# Residual phosphorus density from counts of dopant-free nanosheets

A channel of cross-section $A$ and length $L$ contains no dopant with probability $e^{-NAL}$ if the dopants are placed independently at mean density $N$. This page infers $N$ from counts on silicon nanosheets with residual phosphorus, then predicts the chance that a whole circuit is dopant-free.

## Problem

Two arrays of nanosheets share the width $w=$ 30 nm and the thickness $t=$ 5.0 ± 0.1 nm, so $A=wt$. Each array has $n=$ 100000 channels. A readout flags channels that appear to contain a dopant. The following data are made for the exercise.

| Array | Channel length (nm) | Unflagged channels |
|---|---:|---:|
| 1 | 12 | $k_1=$ 97850 |
| 2 | 60 | $k_2=$ 90980 |

The readout model has two premises:

- A channel with at least one dopant is flagged with probability 1.
- A dopant-free channel is falsely flagged with probability $f$, independently of the other channels and of $L$.

Find $N$ and $f$ with their standard errors. Then find the probability that all $M=$ 100 channels of a circuit built from array 1 sheets are dopant-free.

Widths and lengths are taken as exact. The thickness error is common to all sheets and independent of the counts.

## Model

Place $K$ dopants independently and uniformly in a volume $V$. All of them miss a region of volume $v$ with probability $(1-v/V)^K$. Let $V$ grow at fixed density $N=K/V$:

$$
P_0(v)=\lim_{K\to\infty}\left(1-\frac{Nv}{K}\right)^K=e^{-Nv}.
$$

One channel has $v=AL$. For $M$ disjoint channels of equal size, the region that must be empty has $v=MAL$, so

$$
P_M=e^{-MNAL}=\left(e^{-NAL}\right)^M .
$$

A channel stays unflagged if it is dopant-free and escapes a false flag. The probability of this is

$$
q(L)=(1-f)\,e^{-NAL}.
$$

Its negative logarithm is linear in length:

$$
y(L)=-\ln q(L)=b+sL,\qquad b=-\ln(1-f),\qquad s=NA .
$$

The slope carries the dopants and the intercept carries the false flags.

## Inversion

Estimate $y_i$ by $-\ln(k_i/n)$. Two lengths fix the two parameters:

$$
s=\frac{y_2-y_1}{L_2-L_1},\qquad
b=\frac{L_2y_1-L_1y_2}{L_2-L_1},
$$

$$
N=\frac{s}{wt},\qquad f=1-e^{-b}.
$$

The data give $y_1=$ 0.02173 and $y_2=$ 0.09453. Hence

- $N=$ 1.01 × 10¹⁶ cm$^{-3}$,
- $f=$ 0.353 %.

Setting $f=0$ and using array 1 alone would give $y_1/(AL_1)=$ 1.21 × 10¹⁶ cm$^{-3}$. This exceeds the two-length result by $b/(AL_1)$, because false flags are then counted as dopants.

Channel length $L$ is varied in the plot of $y=-\ln q$, with $w=$ 30 nm, $t=$ 5.0 nm and each line's $N$ and $f$ held fixed. The line through both arrays meets the vertical axis at $b=$ 0.00354, the contribution of the false flags. The line for $f=0$ through array 1 alone starts at zero, is steeper and passes above the point of array 2.

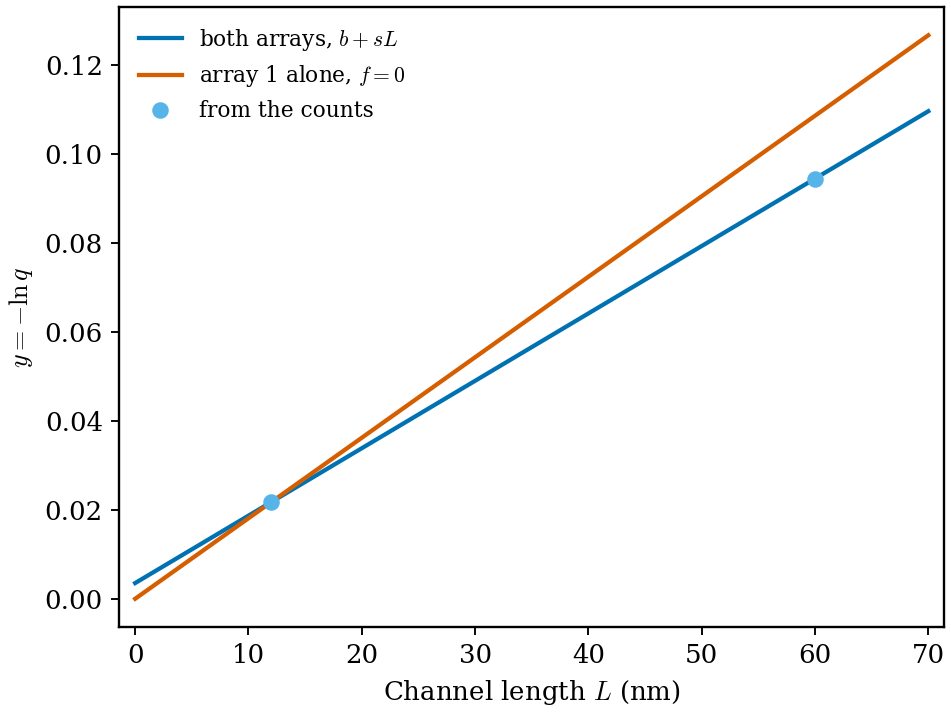

## How the errors carry through

All errors below are standard deviations, to first order in the deviations of the data.

**Counts.** Each $k_i$ is binomial with variance $nq_i(1-q_i)$. Since $dy_i/dk_i=-1/k_i$, replacing $q_i$ by $k_i/n$ gives

$$
\sigma_i^2=\frac{1}{k_i^2}\,k_i\left(1-\frac{k_i}{n}\right)=\frac1{k_i}-\frac1n .
$$

**Slope and intercept.** The arrays consist of disjoint channels, so their counts are independent. The linear formulas for $s$ and $b$ then give

$$
\sigma_s^2=\frac{\sigma_1^2+\sigma_2^2}{(L_2-L_1)^2},\qquad
\sigma_b^2=\frac{L_2^2\sigma_1^2+L_1^2\sigma_2^2}{(L_2-L_1)^2},
$$

$$
\operatorname{cov}(b,s)=-\frac{L_2\sigma_1^2+L_1\sigma_2^2}{(L_2-L_1)^2}.
$$

The covariance is negative: a counting error that raises the inferred $f$ tends to lower the inferred $N$.

**Density and false-flag probability.** From $N=s/(wt)$ and $f=1-e^{-b}$,

$$
\left(\frac{\sigma_N}{N}\right)^2=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_t}{t}\right)^2,\qquad
\sigma_f=(1-f)\,\sigma_b .
$$

Counting contributes 1.5 % to the relative error of $N$, and thickness contributes 2.0 %. The results are

- $\sigma_N=$ 2.5 × 10¹⁴ cm$^{-3}$,
- $\sigma_f=$ 0.063 %.

Thickness is the larger contribution. Its error is common to all sheets and independent of the counts, so counting more channels cannot bring the relative error of $N$ below $\sigma_t/t$.

## Prediction for the circuit

The circuit uses sheets of the same cross-section. Its dopant-free probability therefore needs the product $NA=s$, which the counts determine directly:

$$
P_M=e^{-MsL_1}=\left(\frac{k_2}{k_1}\right)^{ML_1/(L_2-L_1)},\qquad
\frac{\sigma_{P_M}}{P_M}=ML_1\sigma_s .
$$

The thickness has cancelled. Treating the errors of $N$ and $A$ as independent here would be wrong, since a larger assumed $t$ lowers the inferred $N$ by the same factor.

| Channels | Dopant-free probability | Standard error |
|---:|---:|---:|
| 1 | 0.98197 | 0.00027 |
| 100 | 0.1620 | 0.0045 |

The false-flag probability $f$ does not enter $P_M$, which describes the dopants. The probability that the readout leaves all $M$ channels unflagged is the smaller number $(1-f)^M P_M=$ 0.114.